# How do I get the steady-state silane growth rate from two-site adsorption and first-order hydrogen desorption?

## Question

I am setting up a surface model for low-pressure silicon epitaxy from silane in argon, at 650 °C and a silane partial pressure of 10 mTorr. In the model, SiH₄ needs two free sites to adsorb and leaves its four hydrogen atoms on the surface. The hydrogen then desorbs with first-order kinetics. I would like to have the growth rate in closed form, and three things bother me.

1. Why does the adsorption rate contain the square of the free-site fraction, when four hydrogen atoms have to find a place?
2. Where do the factors 2 and 4 go, given that the hydrogen leaves as H₂?
3. Does the surface actually reach a steady state, and is the growth rate then set by the silane supply or by the hydrogen desorption?

Could someone derive this from the start and put in numbers at the end?

## Answer

The growth rate follows from a balance of the hydrogen on the surface. Each silane molecule that deposits a silicon atom also deposits hydrogen, which blocks sites until it desorbs. We first write the rates of arrival and removal, then solve for the coverage at which they balance, and then show that the surface approaches this coverage from any initial state.

### 1. Premises and conventions

**P1. Surface.** The surface is uniform, is held at temperature $T$, and has $N_s$ equivalent sites per unit area. A site is either free, written $*$, or holds one hydrogen atom, written $\mathrm{H}{*}$. The fraction holding hydrogen is the coverage $\theta$, and the free fraction is $x=1-\theta$. The growing crystal reproduces its surface, so $N_s$ is constant.

**P2. Gas.** Silane is an ideal gas of molecular mass $m$ with a constant partial pressure $p$ at the surface. The molecules that approach the surface have a Maxwell distribution at the temperature $T$. Argon neither occupies sites nor reacts. The H₂ that is released is carried away and does not adsorb again.

**P3. Adsorption.** An arriving silane molecule meets one pair of neighbouring sites. If both are free, it dissociates irreversibly with probability $S_0$, where $0<S_0\le 1$. Otherwise it returns to the gas. Thus $S_0$ is the sticking probability on a hydrogen-free surface.

**P4. Random occupation.** Different sites are occupied independently of each other, each with probability $\theta$.

**P5. Completion.** Every adsorbed molecule goes on to give one silicon atom in the crystal and four hydrogen atoms on sites. This break-up is treated as instantaneous, so the intermediate fragments occupy no share of the surface.

**P6. Desorption.** Each adsorbed hydrogen atom leaves with a probability per unit time $k>0$ that does not depend on $\theta$. This first-order law is a premise of its own and is not deduced from P4. The constant $k$ counts hydrogen *atoms*.

**P7. Film.** Silicon does not leave the surface, and it forms a dense film with $\rho$ atoms per unit volume.

The growth rate $R$ is the number of silicon atoms added per unit area and time. The thickness then increases at the velocity $G=R/\rho$. A bar marks a steady-state value.

### 2. The flux of silane onto the surface

Let $w$ be the component of a molecule's velocity towards the surface. By P2 the number density of silane is $p/(k_BT)$, where $k_B$ is Boltzmann's constant, and $w$ has the normalised distribution

$$f(w)=\sqrt{\frac{m}{2\pi k_BT}}\;\exp\!\left(-\frac{mw^2}{2k_BT}\right).$$

A molecule with $w>0$ reaches the surface within a short time $dt$ if it starts less than $w\,dt$ away. The number of arrivals per unit area and time is therefore the density times the integral of $wf(w)$ over positive $w$. Since $\int_0^\infty w\,e^{-mw^2/2k_BT}\,dw=k_BT/m$,

$$F=\frac{p}{k_BT}\int_0^\infty w f(w)\,dw=\frac{p}{\sqrt{2\pi m k_BT}}. \tag{1}$$

The pressure in (1) is the silane partial pressure. By P2 the argon contributes nothing to this flux or to the reactions below.

### 3. Reaction steps and the hydrogen balance

The premises correspond to three steps:

$$\mathrm{SiH_4}+2\,{*}\;\to\;\mathrm{SiH_3}{*}+\mathrm{H}{*},$$

$$\mathrm{SiH_3}{*}+2\,{*}\;\to\;\mathrm{Si(film)}+3\,\mathrm{H}{*},$$

$$2\,\mathrm{H}{*}\;\to\;\mathrm{H_2}+2\,{*}.$$

Each step conserves the number of sites, as P1 requires. The first two steps plus twice the third add up to the net reaction $\mathrm{SiH_4}\to\mathrm{Si}+2\,\mathrm{H_2}$.

**The adsorption rate.** By P4, the probability that both sites of a given pair are free is the product of the two separate probabilities, $(1-\theta)^2$. By P3, a molecule that meets such a pair reacts with probability $S_0$. The number of molecules adsorbed per unit area and time is therefore $S_0F(1-\theta)^2$.

By P5 each of these molecules yields one silicon atom, and by P7 that atom stays. Hence, at any instant,

$$R=S_0F\,(1-\theta)^2. \tag{2}$$

This answers your first question. The exponent 2 counts the sites needed in the step that decides whether the molecule stays. The second step takes up two more sites, but by P5 its reactant neither accumulates nor returns to the gas. It therefore runs at whatever rate the first step feeds it, and it brings no further factor of $1-\theta$. The number 4 enters as a stoichiometric coefficient: hydrogen is delivered at the rate $4R$.

**The desorption rate.** There are $N_s\theta$ hydrogen atoms per unit area. By P6 they leave at the rate $kN_s\theta$ atoms per unit area and time, so the flux of molecules is

$$J_{\mathrm{H_2}}=\tfrac12\,kN_s\theta. \tag{3}$$

**The balance.** The amount of adsorbed hydrogen changes by delivery minus removal, both counted in atoms:

$$N_s\frac{d\theta}{dt}=4S_0F\,(1-\theta)^2-kN_s\theta. \tag{4}$$

Division by $N_s$ gives

$$\frac{d\theta}{dt}=k\left[a(1-\theta)^2-\theta\right],\qquad a\equiv\frac{4S_0F}{kN_s}. \tag{5}$$

Both $S_0F$ and $kN_s$ are numbers per unit area and time, so $a$ is dimensionless. It is the rate at which hydrogen would arrive on an empty surface divided by the rate at which it would leave a full one.

This settles the second question. With $k$ counting atoms, the coefficient in $a$ is 4, and the factor $\tfrac12$ appears in the molecular flux (3). If you define a constant $k'$ by $J_{\mathrm{H_2}}=k'N_s\theta$, then $k=2k'$, and the same parameter reads $a=2S_0F/(k'N_s)$.

### 4. The steady-state coverage

Setting $d\theta/dt=0$ in (5) gives

$$a(1-\bar\theta)^2=\bar\theta. \tag{6}$$

As $\bar\theta$ goes from 0 to 1, the left side falls monotonically from $a>0$ to 0, while the right side rises from 0 to 1. The two sides therefore cross once, and there is a single steady state with $0<\bar\theta<1$.

In terms of the free fraction $\bar x=1-\bar\theta$, equation (6) is the quadratic

$$a\bar x^2+\bar x-1=0,$$

with the roots

$$\bar x=\frac{-1\pm\sqrt{1+4a}}{2a}.$$

The lower sign gives a negative number, which cannot be a fraction of sites. Write $q\equiv\sqrt{1+4a}$, so that $q>1$ and $4a=(q-1)(q+1)$. The upper sign then gives

$$\boxed{\;1-\bar\theta=\frac{\sqrt{1+4a}-1}{2a}=\frac{2}{1+q}\;} \tag{7}$$

and the coverage itself is

$$\bar\theta=1-\frac{2}{q+1}=\frac{q-1}{q+1}. \tag{8}$$

Pressure, temperature, sticking probability, desorption constant and site density thus affect the steady coverage through the single combination $a$.

### 5. The steady-state growth rate

Inserting (7) into (2) gives the result you asked for:

$$\boxed{\;\bar R=S_0F\,(1-\bar\theta)^2=S_0F\left(\frac{\sqrt{1+4a}-1}{2a}\right)^{2},\qquad a=\frac{4S_0F}{kN_s}\;} \tag{9}$$

The growth velocity is $\bar G=\bar R/\rho$. The fraction of arriving molecules that deposit silicon is $\bar R/F=S_0(1-\bar\theta)^2$.

A second form follows from the balance (4), whose steady state reads $4\bar R=kN_s\bar\theta$. With (8),

$$\bar R=\frac{kN_s}{4}\,\bar\theta=\frac{kN_s}{4}\,\frac{q-1}{q+1}. \tag{10}$$

Comparing (10) with (3) gives $\bar J_{\mathrm{H_2}}=2\bar R$. Two hydrogen molecules leave for each silicon atom deposited, as the net reaction demands.

Equations (9) and (10) describe the same rate, counted once at the entrance and once at the exit. Neither form on its own identifies a controlling step, because $\bar\theta$ depends on both $F$ and $k$.

### 6. The approach to the steady state

In terms of $x=1-\theta$, equation (5) is

$$\frac{dx}{dt}=k\left(1-x-ax^2\right).$$

Put $x=\bar x+y$. The terms without $y$ cancel because $\bar x$ solves the quadratic. The coefficient of the linear term is $-k(1+2a\bar x)$, and $1+2a\bar x=q$ by (7). With no linearisation, this leaves

$$\frac{dy}{dt}=-k\,y\,(q+ay). \tag{11}$$

If the initial deviation $y_0$ is zero, $y$ stays zero. Otherwise the substitution $u=1/y$ turns (11) into the linear equation $du/dt=k(qu+a)$, whose solution is

$$u+\frac aq=\left(\frac1{y_0}+\frac aq\right)e^{kqt}.$$

Solving for $y$ gives

$$y(t)=\frac{y_0\,e^{-t/\tau}}{1+\dfrac{ay_0}{q}\left(1-e^{-t/\tau}\right)},\qquad \tau=\frac{1}{kq}=\frac{1}{k\sqrt{1+4a}}. \tag{12}$$

To see that the denominator cannot vanish, note that the initial free fraction is not negative, so $y_0\ge-\bar x$. It follows that

$$\frac{ay_0}{q}\ge-\frac{a\bar x}{q}=-\frac{q-1}{2q}>-\frac12 .$$

The denominator in (12) therefore exceeds $\tfrac12$ for all $t\ge0$, and $|y(t)|\le2|y_0|\,e^{-t/\tau}$. Every initial coverage between 0 and 1 relaxes to (8), with a time constant $\tau$ shorter than $1/k$.

We can also find how much the transient changes the amount deposited. By (2) and (4), $R=\tfrac14N_s\,(d\theta/dt+k\theta)$ at every instant. Subtracting (10) and using $\theta-\bar\theta=-y$ gives

$$R-\bar R=-\frac{N_s}{4}\left(\frac{dy}{dt}+ky\right).$$

The time integral of $dy/dt$ from zero to infinity is $-y_0$. By (11), $ky\,dt=-dy/(q+ay)$, so the time integral of $ky$ is $a^{-1}\ln(1+ay_0/q)$. The excess number of silicon atoms per unit area is thus

$$\Delta N=\int_0^\infty(R-\bar R)\,dt=\frac{N_s}{4}\left[y_0-\frac1a\ln\!\left(1+\frac{ay_0}{q}\right)\right]. \tag{13}$$

For a surface that starts free of hydrogen, $y_0=\bar\theta$. Since $0<\ln(1+z)<z$ for $z>0$, and $q>1$, the bracket lies between 0 and $\bar\theta$. Hence $0<\Delta N<N_s/4$: the start-up adds less than one silicon atom per four sites. At long times the film thickness approaches $\bar Gt+\Delta N/\rho$.

### 7. Supply limit and desorption limit

Define two rates, both in silicon atoms per unit area and time:

$$A=S_0F,\qquad D=\frac{kN_s}{4},\qquad a=\frac AD .$$

Here $A$ is the growth rate on a hydrogen-free surface. The rate $D$ is the growth rate whose hydrogen output would match the desorption from a fully covered surface. Equations (9) and (10) say that $1-\bar\theta=\sqrt{\bar R/A}$ and $\bar\theta=\bar R/D$. Adding them eliminates the coverage:

$$\sqrt{\frac{\bar R}{A}}+\frac{\bar R}{D}=1. \tag{14}$$

Both terms are positive, so each is less than 1. The growth rate is therefore below both $A$ and $D$.

**Small $a$.** Equation (6) gives $\bar\theta<a$. Together with $(1-\bar\theta)^2>1-2\bar\theta$, this yields

$$1-2a<\frac{\bar R}{A}<1. \tag{15}$$

As $a\to0$ the surface becomes free of hydrogen and $\bar R\to S_0F$, with a relative deviation smaller than $2a$. In this limit the growth rate is proportional to the silane pressure and independent of $k$.

**Large $a$.** Equation (6) also gives $1-\bar\theta=\sqrt{\bar\theta/a}<1/\sqrt a$, so that

$$1-\frac1{\sqrt a}<\frac{\bar R}{D}<1. \tag{16}$$

As $a\to\infty$ the surface fills with hydrogen and $\bar R\to kN_s/4$, with a relative deviation smaller than $1/\sqrt a$. In this limit the growth rate depends on neither $p$ nor $S_0$. The free fraction falls as $p^{-1/2}$, so the probability of a free pair falls as $1/p$ and cancels the rise of the flux.

### 8. Pressure order and apparent activation energy

Between the limits, the control exerted by each step can be measured by a logarithmic derivative. The logarithm of (6) is $\ln a=\ln\bar\theta-2\ln(1-\bar\theta)$. Its differential is

$$d\ln a=\left(1+\frac{2\bar\theta}{1-\bar\theta}\right)d\ln\bar\theta=\frac{1+\bar\theta}{1-\bar\theta}\;d\ln\bar\theta .$$

Using (8), we define

$$n\equiv\frac{d\ln\bar\theta}{d\ln a}=\frac{1-\bar\theta}{1+\bar\theta}=\frac{1}{\sqrt{1+4a}}. \tag{17}$$

Now $\bar R=D\bar\theta$ and $d\ln a=d\ln A-d\ln D$, so

$$d\ln\bar R=n\;d\ln A+(1-n)\;d\ln D. \tag{18}$$

This completes the answer to your third question. Supply and desorption share the control of the growth rate, with weights $n$ and $1-n$ that add up to 1. The weights are equal at $a=\tfrac34$, where $\bar\theta=\tfrac13$.

At fixed temperature, $A$ is proportional to $p$ and $D$ is constant. Therefore $n=(\partial\ln\bar R/\partial\ln p)_T$ is the reaction order in silane. It falls from 1 towards 0 as the pressure rises.

The temperature dependence needs one more premise.

**P8. Temperature dependence.** The desorption constant has the Arrhenius form

$$k=\nu\exp\!\left(-\frac{E_d}{k_BT}\right), \tag{19}$$

with $E_d>0$, and $\nu$, $E_d$, $S_0$ and $N_s$ do not depend on temperature.

Define the apparent activation energy at fixed silane pressure as $E_{\rm app}=k_BT^2\,(\partial\ln\bar R/\partial T)_p$. By (19), $k_BT^2\,d\ln D/dT=E_d$. By (1), $A\propto T^{-1/2}$ at fixed $p$, so $k_BT^2\,(\partial\ln A/\partial T)_p=-\tfrac12k_BT$. Inserting both into (18) gives

$$E_{\rm app}=(1-n)\,E_d-\tfrac12\,n\,k_BT. \tag{20}$$

Thus $E_{\rm app}$ is smaller than $E_d$ and tends to it as $a\to\infty$. Raising the temperature at fixed pressure lowers $a$, which raises $n$ and lowers $E_{\rm app}$. A plot of $\ln\bar R$ against $1/T$ is therefore curved, although the model contains a single activation energy.

Equations (1) to (18) hold under P1 to P7. Equation (20) requires P8 as well.

### 9. Numerical illustration

The given conditions are 650 °C, that is $T$ = 923.15 K, and a silane partial pressure of 10 mTorr, that is $p$ = 1.33 Pa, in argon. The mass of a silane molecule is $m$ = 32.12 amu.

The remaining quantities are assumed, round parameters of a model surface and film. The results below belong to that model and are not measured properties of silicon.

| Assumed parameter | Value |
|---|---|
| Sticking probability $S_0$ | 0.002 |
| Site density $N_s$ | 7 × 10¹⁴ cm⁻² |
| Desorption prefactor $\nu$ | 10¹³ s⁻¹ |
| Desorption energy $E_d$ | 2.2 eV |
| Atomic density of the film $\rho$ | 5 × 10²² cm⁻³ |

**The two competing rates.** Equation (1) gives the silane flux $F$ = 2.04 × 10¹⁸ cm⁻² s⁻¹, so a hydrogen-free surface would grow at $A$ = 4.08 × 10¹⁵ cm⁻² s⁻¹. With $k_BT$ = 0.0796 eV, equation (19) gives $k$ = 9.76 s⁻¹, so the desorption limit is $D$ = 1.71 × 10¹⁵ cm⁻² s⁻¹. Their ratio is $a$ = 2.39, and $q$ = 3.25.

**Coverage.** Equation (7) gives the free fraction $1-\bar\theta$ = 0.471, so the coverage is $\bar\theta$ = 0.529. A pair of sites is free with probability 0.222, and the fraction of arriving molecules that deposit silicon is 4.43 × 10⁻⁴.

**Start-up.** The relaxation time in (12) is $\tau$ = 0.0315 s. For a surface that starts free of hydrogen, (13) gives an extra thickness $\Delta N/\rho$ = 0.0137 nm.

**Control of the rate.** The order in silane from (17) is $n$ = 0.308. Desorption has the weight $1-n$ = 0.692 and so holds the larger share of the control. Evaluating (9) at twice the silane pressure raises the growth rate by a factor of 1.20. The apparent activation energy from (20) is 1.51 eV, compared with the assumed $E_d$ of 2.2 eV.

**Growth rate.** Equation (9) gives $\bar R$ = 9.04 × 10¹⁴ silicon atoms per cm² and second, which is the fraction 0.222 of the supply limit $A$ and the fraction 0.529 of the desorption limit $D$. The model film therefore grows at $\bar G=\bar R/\rho$ = 0.181 nm/s, or **10.8 nm per minute**.

Equation (9) joins the two limits of Section 7, as the plot of $\bar R$ against the silane pressure shows for 650 °C and the assumed parameters above. The rate follows the supply limit $A\propto p$ at low pressure and bends over towards the constant desorption limit $D$ at high pressure, staying below both. Supply and desorption have equal weight at $a=\tfrac34$, here at 3.1 mTorr, so your 10 mTorr lies on the desorption side of a broad crossover, where neither limit is a good approximation.

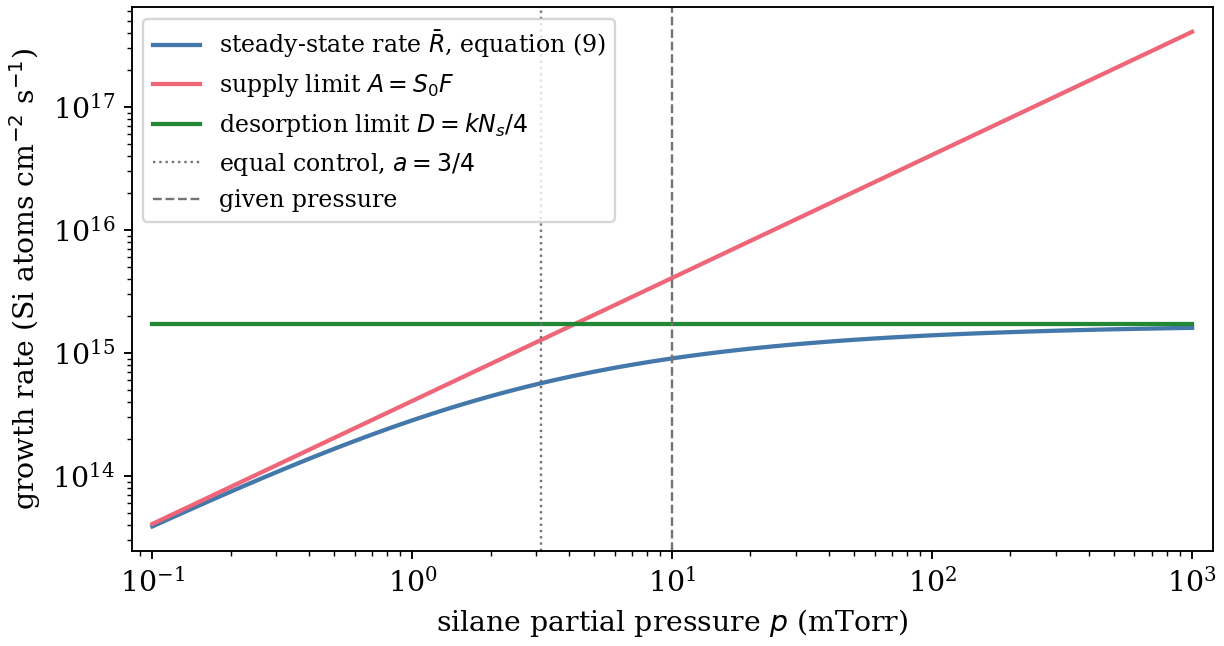

